# Circular dichroism of coupled polarisabilities and the closed solution for a pair

Circular dichroism (CD) is the difference in absorption between left and right circularly polarised light. Two absorbing units that are each achiral produce it when they are arranged in a twisted stack and coupled by their dipole fields. The derivation below obtains the CD of any set of coupled linear units, solves the pair in closed form, and follows a pair of Lorentzian oscillators from weak to strong coupling.

## 1. Premises and conventions

1. Unit $i$ sits at $\mathbf r_i$ and is polarisable along one real unit vector $\mathbf e_i$. Its dipole moment is $p_i\mathbf e_i$. Magnetic moments within a unit are left out.
2. Fields vary as $e^{-i\omega t}$. The polarisability volume $\alpha_i=\alpha_i'+i\alpha_i''$ is defined by $p_i=4\pi\varepsilon_0\,\alpha_i F_i$, where $F_i$ is the field component along $\mathbf e_i$. An absorbing unit has $\alpha_i''>0$.
3. The units interact through the static field of point dipoles. Radiation damping and retardation of the mutual fields are left out, and the CD is kept to its first non-vanishing order in $kR$. Here $k=\omega/c$ and $R$ is a distance between units.
4. The sample is a dilute collection of identical sets of units with random orientation, in a background of refractive index 1.
5. The separation vector is $\mathbf R_{ij}=\mathbf r_j-\mathbf r_i$.
6. Left circular light travelling along $\hat{\mathbf k}$ has the polarisation vector $\boldsymbol\epsilon_L=(\mathbf u+i\mathbf v)/\sqrt2$, where $\mathbf u,\mathbf v$ are orthogonal unit vectors with $\mathbf u\times\mathbf v=\hat{\mathbf k}$. Its real field turns from $\mathbf u$ to $\mathbf v$, which is anticlockwise for an observer who faces the source. Right circular light has $\boldsymbol\epsilon_R=(\mathbf u-i\mathbf v)/\sqrt2$.

## 2. The coupled dipoles

The static field of dipole $j$, projected on $\mathbf e_i$, is $-G_{ij}\,p_j/(4\pi\varepsilon_0)$ with

$$G_{ij}=\frac{\mathbf e_i\cdot\mathbf e_j-3(\mathbf e_i\cdot\hat{\mathbf R}_{ij})(\mathbf e_j\cdot\hat{\mathbf R}_{ij})}{R_{ij}^3},\qquad G_{ii}=0 .$$

The matrix $G$ is real and symmetric. Let $E_i$ be the component of the incident field along $\mathbf e_i$ at $\mathbf r_i$. Each unit responds to the sum of the incident field and the fields of the others:

$$\frac{p_i}{4\pi\varepsilon_0}=\alpha_i\Big(E_i-\sum_j G_{ij}\frac{p_j}{4\pi\varepsilon_0}\Big).$$

Division by $\alpha_i$ and collection of the dipoles on one side give

$$\sum_j\big(\alpha_i^{-1}\delta_{ij}+G_{ij}\big)\frac{p_j}{4\pi\varepsilon_0}=E_i .$$

The solution is therefore

$$p_i=4\pi\varepsilon_0\sum_j A_{ij}E_j,\qquad A=(\alpha^{-1}+G)^{-1},$$

where $\alpha$ is the diagonal matrix of the $\alpha_i$. The inverse of a symmetric matrix is symmetric, so $A_{ij}=A_{ji}$.

## 3. Absorption of circular light

The mean power that the incident field delivers to the dipoles is

$$W=\tfrac12\,\mathrm{Re}\sum_i E_i^*(-i\omega p_i)=\frac{\omega}{2}\,\mathrm{Im}\sum_i E_i^*p_i .$$

The mutual fields add no net power, because their contribution is proportional to $\mathrm{Im}\sum_{ij}p_i^*G_{ij}p_j$, and this vanishes for real symmetric $G$. So $W$ is the power absorbed.

For a plane wave of amplitude $E_0$, $E_i=E_0(\mathbf e_i\cdot\boldsymbol\epsilon)e^{i\mathbf k\cdot\mathbf r_i}$, and the intensity is $I=\tfrac12\varepsilon_0c|E_0|^2$. The absorption cross-section $\sigma=W/I$ becomes

$$\sigma=4\pi k\,\mathrm{Im}\sum_{ij}A_{ij}f_{ij},\qquad f_{ij}=(\mathbf e_i\cdot\boldsymbol\epsilon^*)(\mathbf e_j\cdot\boldsymbol\epsilon)\,e^{i\mathbf k\cdot\mathbf R_{ij}} .$$

Exchange of $i$ and $j$ turns $f_{ij}$ into its complex conjugate and leaves $A_{ij}$ unchanged. The imaginary parts of $f_{ij}$ cancel in pairs, and

$$\sigma=4\pi k\sum_{ij}\mathrm{Im}(A_{ij})\,\mathrm{Re}(f_{ij}) .$$

Next, insert the polarisation vectors. With the upper sign for left circular light,

$$(\mathbf e_i\cdot\boldsymbol\epsilon^*)(\mathbf e_j\cdot\boldsymbol\epsilon)=\tfrac12\big[(\mathbf e_i\cdot\mathbf u)(\mathbf e_j\cdot\mathbf u)+(\mathbf e_i\cdot\mathbf v)(\mathbf e_j\cdot\mathbf v)\pm i\,\hat{\mathbf k}\cdot(\mathbf e_i\times\mathbf e_j)\big].$$

The first two terms are the same for both polarisations. In the difference, left minus right, the last term remains:

$$\mathrm{Re}\big(f_{ij}^L-f_{ij}^R\big)=\mathrm{Re}\big[i\,\hat{\mathbf k}\cdot(\mathbf e_i\times\mathbf e_j)\,e^{i\mathbf k\cdot\mathbf R_{ij}}\big]=-\hat{\mathbf k}\cdot(\mathbf e_i\times\mathbf e_j)\,\sin(\mathbf k\cdot\mathbf R_{ij}).$$

## 4. Orientation average

This difference depends on the direction of light through $\hat{\mathbf k}$ alone. Averaging over the orientations of the set is thus the same as averaging $\hat{\mathbf k}$ over the unit sphere with the set held fixed. To first order in $kR$, the sine equals its argument. Since $\langle\hat k_a\hat k_b\rangle=\delta_{ab}/3$,

$$\big\langle\hat{\mathbf k}\cdot(\mathbf e_i\times\mathbf e_j)\;k\,\hat{\mathbf k}\cdot\mathbf R_{ij}\big\rangle=\frac{k}{3}\,\mathbf R_{ij}\cdot(\mathbf e_i\times\mathbf e_j).$$

The CD cross-section $\Delta\sigma=\sigma_L-\sigma_R$ follows:

$$\boxed{\;\Delta\sigma=-\frac{4\pi k^2}{3}\sum_{ij}\mathrm{Im}(A_{ij})\;\mathbf R_{ij}\cdot(\mathbf e_i\times\mathbf e_j)\;}$$

This is DeVoe's result. Because $k=2\pi\nu/c$, the prefactor is proportional to $\nu^2$. The molar decadic coefficient is $\Delta\varepsilon=N_A\Delta\sigma/\ln 10$. The minus sign belongs to the choice $\mathbf R_{ij}=\mathbf r_j-\mathbf r_i$; the opposite choice of separation vector removes it.

Diagonal terms vanish, since $\mathbf e_i\times\mathbf e_i=0$. The CD thus comes entirely from the off-diagonal response, in which light drives one unit and does work on another.

## 5. Closed solution for two units

Define the triple product $\tau=\mathbf R_{12}\cdot(\mathbf e_1\times\mathbf e_2)$ and write $G=G_{12}$. Both factors in $\mathbf R_{ij}\cdot(\mathbf e_i\times\mathbf e_j)$ change sign when $i$ and $j$ are exchanged, so the terms $12$ and $21$ are equal:

$$\Delta\sigma=-\frac{8\pi k^2}{3}\,\tau\,\mathrm{Im}A_{12}.$$

The inverse of a two-by-two matrix gives

$$A=\begin{pmatrix}\alpha_1^{-1}&G\\G&\alpha_2^{-1}\end{pmatrix}^{-1},\qquad A_{12}=\frac{-G}{\alpha_1^{-1}\alpha_2^{-1}-G^2}=-\frac{G\alpha_1\alpha_2}{1-G^2\alpha_1\alpha_2}.$$

**Equal units.** For $\alpha_1=\alpha_2=\alpha$ the denominator factorises as $(1+G\alpha)(1-G\alpha)$. Subtraction of two fractions shows that

$$\frac{\alpha}{1+G\alpha}-\frac{\alpha}{1-G\alpha}=-\frac{2G\alpha^2}{1-G^2\alpha^2}=2A_{12}.$$

Hence

$$\boxed{\;\Delta\sigma=-\frac{4\pi k^2}{3}\,\tau\,\mathrm{Im}\left[\frac{\alpha}{1+G\alpha}-\frac{\alpha}{1-G\alpha}\right]\;}$$

The two fractions are the responses of the in-phase mode $p_1=p_2$ and the out-of-phase mode $p_1=-p_2$: the vectors $(1,\pm1)$ are eigenvectors of $\alpha^{-1}+G$ with eigenvalues $\alpha^{-1}\pm G$. The modes contribute to the CD with opposite signs.

**Weak coupling.** For $|G\alpha|\ll1$ the bracket tends to $-2G\alpha^2$. Since $\mathrm{Im}\,\alpha^2=2\alpha'\alpha''$, its imaginary part tends to $-4G\alpha'\alpha''$, and

$$\Delta\sigma\to\frac{16\pi k^2}{3}\,G\tau\,\alpha'\alpha''.$$

## 6. Lorentzian units

Let each unit be a damped oscillator,

$$\alpha_i=\frac{C_i}{\omega_i^2-\omega^2-i\gamma\omega},$$

with strength $C_i>0$ and a common damping rate $\gamma>0$.

**An integral needed twice.** For any $\Omega>0$,

$$\int_0^\infty\omega\,\mathrm{Im}\frac{1}{\Omega^2-\omega^2-i\gamma\omega}\,d\omega=\int_0^\infty\frac{\gamma\,\omega^2}{(\Omega^2-\omega^2)^2+\gamma^2\omega^2}\,d\omega=\frac{\pi}{2}.$$

To prove it, put $y=\omega-\Omega^2/\omega$. The integrand becomes $\gamma/(y^2+\gamma^2)$, and $y$ runs from $-\infty$ to $\infty$. Inversion gives $\omega=\tfrac12\big(y+\sqrt{y^2+4\Omega^2}\big)$, so $d\omega=\tfrac12\big(1+y/\sqrt{y^2+4\Omega^2}\big)dy$. The second part is odd in $y$ and integrates to zero. The first part gives $\tfrac12\cdot\pi$.

**Unequal units at weak coupling: the Kirkwood term.** For $|G^2\alpha_1\alpha_2|\ll1$, $A_{12}\to-G\alpha_1\alpha_2$ and

$$\Delta\sigma\to\frac{8\pi k^2}{3}\,G\tau\,\mathrm{Im}(\alpha_1\alpha_2)=\frac{8\pi k^2}{3}\,G\tau\,(\alpha_1'\alpha_2''+\alpha_1''\alpha_2').$$

The denominators of $\alpha_1$ and $\alpha_2$ differ by the real constant $\omega_2^2-\omega_1^2$. Partial fractions therefore separate the product into two bands:

$$\mathrm{Im}(\alpha_1\alpha_2)=\frac{C_2\,\alpha_1''-C_1\,\alpha_2''}{\omega_2^2-\omega_1^2}.$$

Integrate $\Delta\sigma/\omega$ over all positive frequencies, band by band. With $k^2=\omega^2/c^2$ and the integral above, the band of unit 1 has the area

$$B_1=\frac{4\pi^2}{3c^2}\,\frac{G\tau\,C_1C_2}{\omega_2^2-\omega_1^2},$$

and the band of unit 2 has $B_2=-B_1$.

To express this in transition dipoles $\mu_i$, use the linear response of a single transition, $C_i=2\omega_i\mu_i^2/(4\pi\varepsilon_0\hbar)$, and the coupling energy $V=G\mu_1\mu_2/(4\pi\varepsilon_0)$. Define the rotational strength $\mathcal R_1$ by $B_1=16\pi^2\mathcal R_1/(3\hbar c^2\,4\pi\varepsilon_0)$. Substitution gives

$$\mathcal R_1=\frac{\omega_1\omega_2\,V\;\mathbf R_{12}\cdot(\boldsymbol\mu_1\times\boldsymbol\mu_2)}{\hbar\,(\omega_2^2-\omega_1^2)},\qquad \boldsymbol\mu_i=\mu_i\mathbf e_i,$$

which is Kirkwood's coupled-oscillator term.

**Equal units at any coupling.** Set $\omega_1=\omega_2=\omega_0$, $C_1=C_2=C$ and $K=GC$. Then

$$\frac{\alpha}{1\pm G\alpha}=\frac{1}{\alpha^{-1}\pm G}=\frac{C}{\omega_0^2\pm K-\omega^2-i\gamma\omega}.$$

The coupling moves the squared resonance frequencies to $\omega_\pm^2=\omega_0^2\pm K$ and leaves strength and damping unchanged. Both modes are stable for $|K|<\omega_0^2$. With $\Delta=\omega_0^2-\omega^2$, the difference of the two imaginary parts gives

$$\boxed{\;\Delta\sigma=\frac{16\pi k^2}{3}\,\tau\,\frac{C K\,\gamma\omega\,\Delta}{\big[(\Delta+K)^2+\gamma^2\omega^2\big]\big[(\Delta-K)^2+\gamma^2\omega^2\big]}\;}$$

Three consequences follow.

- The CD changes sign at $\omega=\omega_0$ for every stable coupling strength.
- For $G\tau>0$ it is positive below $\omega_0$ and negative above.
- Each mode has the same integral $\pi C/2$ and the two enter with opposite signs, so $\int_0^\infty(\Delta\sigma/\omega)\,d\omega=0$.

## 7. From weak to strong coupling

The dimensionless coupling is $g=K/(\gamma\omega_0)$. At resonance $\alpha(\omega_0)=iC/(\gamma\omega_0)$, so $|G\alpha(\omega_0)|=|g|$. Weak coupling therefore means $|g|\ll1$.

Take $\gamma\ll\omega_0$ and $|K|\ll\omega_0^2$, and consider frequencies near $\omega_0$. To leading order, replace $\omega$ by $\omega_0$ in $k^2$ and in $\gamma\omega$, and write $\Delta=x\gamma\omega_0$. With $k_0=\omega_0/c$,

$$\Delta\sigma=\frac{4\pi k_0^2}{3}\,\tau\,\frac{C}{\gamma\omega_0}\,S(x,g),$$

$$S(x,g)=\frac{1}{(x-g)^2+1}-\frac{1}{(x+g)^2+1}=\frac{4gx}{x^4+2(1-g^2)x^2+(1+g^2)^2}.$$

Let $g>0$. Setting $\partial S/\partial x=0$ gives

$$3x^4+2(1-g^2)x^2-(1+g^2)^2=0,$$

a quadratic equation in $x^2$. Its positive root is

$$x_m^2=\frac{g^2-1+2\sqrt{1+g^2+g^4}}{3}.$$

The extrema lie at $x=\pm x_m$. Near resonance $\Delta\approx2\omega_0(\omega_0-\omega)$, so the positive and negative peaks are separated in frequency by $\gamma x_m$.

- **Weak limit.** For $g\to0$, $x_m\to1/\sqrt3$ and the peak height is $S_m\to\tfrac{3\sqrt3}{4}\,g$. The separation is $\gamma/\sqrt3$, set by the damping; the coupling appears in the height.
- **Strong limit.** For $g\to\infty$, $x_m/g\to1$, and the separation approaches $K/\omega_0$. The height satisfies $1-1/(4g^2+1)\le S_m<1$: the lower bound is $S(g,g)$, and the upper bound follows because the first fraction in $S$ is at most 1 and the second is positive. Hence $S_m\to1$.

## 8. Numerical illustration: a twisted Born–Kuhn pair

Place the two oscillators in parallel planes, one above the other:

$$\mathbf e_1=\hat{\mathbf x},\qquad \mathbf e_2=\cos\theta\,\hat{\mathbf x}+\sin\theta\,\hat{\mathbf y},\qquad \mathbf R_{12}=d\,\hat{\mathbf z}.$$

Both oscillators are perpendicular to $\mathbf R_{12}$, so $G=\cos\theta/d^3$ and $\tau=d\sin\theta$. For $0<\theta<90°$, $G\tau>0$ and the low-energy band is positive.

The model has an assumed resonance energy $\hbar\omega_0$ of 2 eV, an assumed damping $\hbar\gamma$ of 50 meV, an assumed static polarisability volume $\alpha_s=C/\omega_0^2$ of 0.02 nm³ and an assumed twist $\theta$ of 45°. The spacing $d$ takes three given values: 2, 1 and 0.5 nm. The coupling follows from

$$g=\frac{\alpha_s\,\omega_0\cos\theta}{\gamma\,d^3}.$$

At the middle spacing, $G$ is 0.707 nm⁻³ and $g$ is 0.566. The mode energies $\hbar\omega_0\sqrt{1\pm\alpha_sG}$ are 1.986 eV and 2.014 eV. At the largest spacing $k_0d$ is 0.0203, which is consistent with first order in $kR$.

The peaks below are found numerically from the full boxed formula of Section 6, with its frequency-dependent factors kept. The last column uses the near-resonance form: it divides $S_m$ by its weak-coupling law $\tfrac{3\sqrt3}{4}g$.

| $d$ (nm) | $g$ | Positive peak (eV) | Negative peak (eV) | Separation (meV) | $\Delta\varepsilon$ at positive peak (m² mol⁻¹) | $\Delta\varepsilon$ at negative peak (m² mol⁻¹) | $S_m$ / weak law |
|---|---|---|---|---|---|---|---|
| 2 | 0.0707 | 1.986 | 2.015 | 29.0 | 11.7 | −11.7 | 0.996 |
| 1 | 0.566 | 1.981 | 2.019 | 37.7 | 38.1 | −38.4 | 0.818 |
| 0.5 | 4.53 | 1.884 | 2.110 | 227 | 29.7 | −33.1 | 0.168 |

One m² mol⁻¹ equals 10 L mol⁻¹ cm⁻¹.

For all three spacings, the separation from the full formula agrees with $\gamma x_m$ within one per cent. The mean magnitude of the two peaks agrees with the near-resonance height to the same tolerance.

At the largest spacing the separation is close to $\hbar\gamma/\sqrt3$, which is 28.9 meV. At the smallest it is close to $\hbar K/\omega_0$, which is 226 meV.

The positive peak is highest at the middle of the three spacings. The peak height scales as $\tau S_m$, with $\tau\propto d$. In the weak limit $S_m\propto g\propto d^{-3}$, so the height grows as $d^{-2}$ when the units approach. In the strong limit $S_m$ saturates at 1, and the height then falls in proportion to $d$.

The plot below shows the near-resonance peak height against the spacing, together with its two limiting laws, for $\hbar\omega_0$ = 2 eV, $\hbar\gamma$ = 50 meV, $\alpha_s$ = 0.02 nm³ and $\theta$ = 45°. The height follows the weak law at large spacing and the strong law at small spacing. Between them it passes through a maximum, which lies between the spacings of 0.5 and 1 nm.

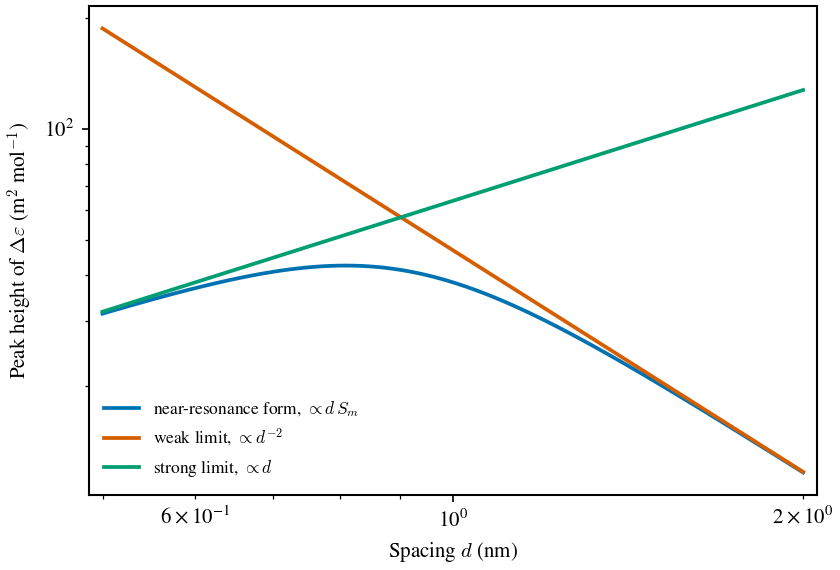

